\paragraph{What is held fixed.}
In a steady, stirred model reactor for sub-atmospheric ozone--TEOS deposition, dilute TEOS (tetraethoxysilane) forms an intermediate with rate constant $k_1$. The intermediate is lost parasitically ($k_p$), captured into the film ($k_s$) or swept out. All reactions are first order, with constants in s$^{-1}$. Gas and wafer share the temperature $T$. The residence time $\tau$, feed concentration $c_0$, excess ozone concentration, film density and $k_s$ are independent of $T$. With $\theta=-1/(k_BT)$, take $k_1\propto e^{E_1\theta}$ and $k_p\propto e^{E_p\theta}$, both energies positive.

\paragraph{Where the rate comes from.}
The concentrations $c$ of TEOS and $c_I$ of intermediate obey
\begin{equation}
\frac{c_0-c}{\tau}=k_1c=\left(k_p+k_s+\frac1\tau\right)c_I .
\end{equation}
The conversion $X=1-c/c_0$ and the fractions of intermediate lost, captured and swept out are therefore
\begin{equation}
X=\frac{k_1\tau}{1+k_1\tau},\qquad
(Y,Z,W)=\frac{(k_p\tau,\;k_s\tau,\;1)}{1+(k_s+k_p)\tau}.
\end{equation}
The growth rate is proportional to $k_sc_I=c_0\eta/\tau$, where $\eta=XZ$ is the deposited fraction of the fed silicon.

\paragraph{Why the peak is a maximum.}
Differentiation gives
\begin{equation}
\frac{d\ln\eta}{d\theta}=E_1(1-X)-E_pY,\qquad
\frac{d^2\ln\eta}{d\theta^2}=-E_1^2X(1-X)-E_p^2Y(1-Y)<0 .
\end{equation}
A stationary point is thus the unique maximum, and it satisfies
\begin{equation}\label{peak}
\frac{E_1}{1+k_1\tau}=\frac{E_pk_p\tau}{1+(k_s+k_p)\tau}.
\end{equation}

\paragraph{What two peaks reveal.}
These rounded readings at two growth maxima are made for the exercise.
\begin{center}
\begin{tabular}{ccccc}
Run & $\tau$ (s) & Peak ($^\circ$C) & $X$ & $\eta$\\ \hline
$a$ & 0.1 & 450 & 0.444 & 0.167\\
$b$ & 0.5 & 419 & 0.675 & 0.473
\end{tabular}
\end{center}
Write $\Delta f=f_a-f_b$. Conversion gives $k_1=X/[(1-X)\tau]$. Equation~\eqref{peak} gives $Y=(E_1/E_p)(1-X)$, so at a peak $k_p=k_sY/Z\propto X(1-X)/\eta$. Hence
\begin{equation}\label{inverse}
E_1=\frac{1}{\Delta\theta}\,\Delta\ln\frac{X}{(1-X)\tau},\qquad
E_p=\frac{1}{\Delta\theta}\,\Delta\ln\frac{X(1-X)}{\eta}.
\end{equation}
The model's energies are $E_1=0.91$ eV and $E_p=1.61$ eV. With $Z=\eta/X$ and $W=1-Y-Z$,
\begin{equation}\label{rates}
k_s=\frac{Z}{W\tau},\qquad k_p=\frac{Y}{W\tau}.
\end{equation}
Run $a$ yields $k_1=7.99$, $k_s=12.1$ and $k_p=10.1$ s$^{-1}$ at 450~$^\circ$C. Six readings for five parameters leave one check: run $b$ yields $k_s=12.1$ s$^{-1}$, in agreement.

The deposited fraction $\eta$ is plotted against temperature for $\tau=0.1$ s and $\tau=0.5$ s, both curves using $E_1$, $E_p$ and the rate constants from run $a$. Each rises as conversion grows and falls once parasitic loss takes over, with its single maximum at the tabulated reading. The longer residence time raises the peak in $\eta$ and moves it from 450 to 419~$^\circ$C.

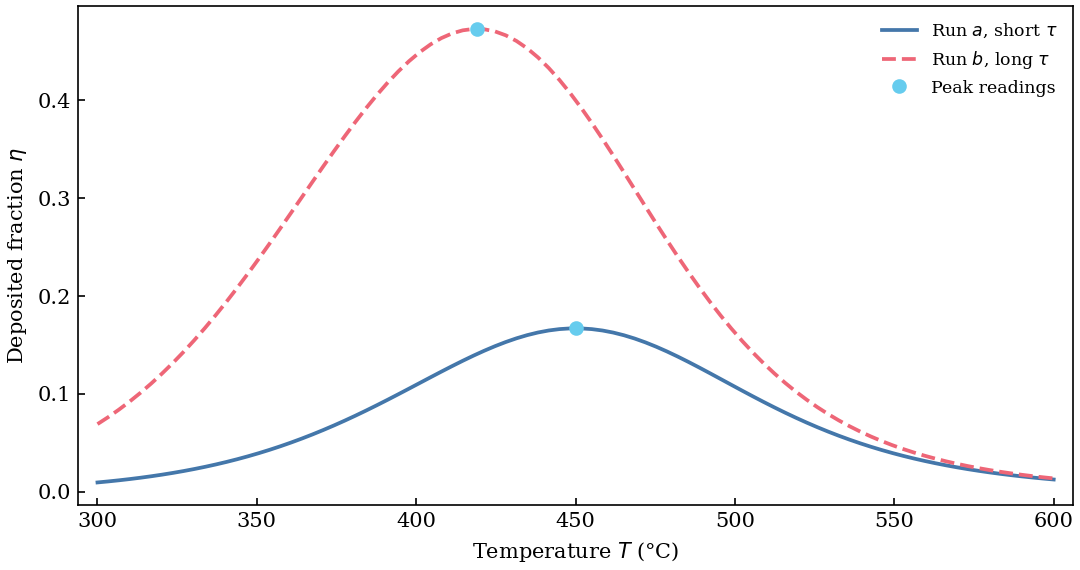

\paragraph{How errors carry through.}
Let $X$ and $\eta$ have reading errors $\delta X$ and $\delta\eta$. Let $\tau$ and $T$ be read correctly, but let each run miss its peak by $\delta T$, so that $\delta\theta=\delta T/(k_BT^2)$. To first order this offset leaves the stationary $\eta$ unchanged, while the recorded conversion shifts in total by $\xi=\delta X+E_1X(1-X)\,\delta\theta$. Differentiating \eqref{inverse} gives
\begin{equation}
\delta E_1=\frac{1}{\Delta\theta}\,\Delta\frac{\delta X}{X(1-X)},
\end{equation}
\begin{equation}
\delta E_p=\frac{1}{\Delta\theta}\,\Delta\left\{\frac{(1-2X)\,\delta X}{X(1-X)}-\frac{\delta\eta}{\eta}+\bigl[E_1(1-2X)-E_p\bigr]\delta\theta\right\}.
\end{equation}
The offsets cancel from $E_1$, whose formula does not use the peak condition. For the rate constants at the run temperature, $\delta k_1/k_1=\delta X/[X(1-X)]$, and \eqref{rates} gives
\begin{equation}
\frac{\delta k_s}{k_s}=\frac{\delta Z}{Z}+\frac{\delta Y+\delta Z}{W},\qquad
\frac{\delta k_p}{k_p}=\frac{\delta Y}{Y}+\frac{\delta Y+\delta Z}{W}-E_p\,\delta\theta ,
\end{equation}
where the last term removes the true change of $k_p$ over the offset, and
\begin{equation}
\frac{\delta Y}{Y}=\frac{\delta E_1}{E_1}-\frac{\delta E_p}{E_p}-\frac{\xi}{1-X},\qquad
\frac{\delta Z}{Z}=\frac{\delta\eta}{\eta}-\frac{\xi}{X}.
\end{equation}

\paragraph{Which reading limits the answer.}
Take six independent errors, with standard deviations 0.005 in $X$, 0.003 in $\eta$ and 2 K in peak position. Collecting each error's coefficient and adding in quadrature gives standard deviations of 0.04 eV for $E_1$ and 0.16 eV for $E_p$; for $k_1$, $k_s$ and $k_p$ from run $a$ they are 0.16, 1.3 and 2.0 s$^{-1}$. The offsets supply 97\,\% of the variance of $E_p$, so locating the peaks limits the precision of the loss energy.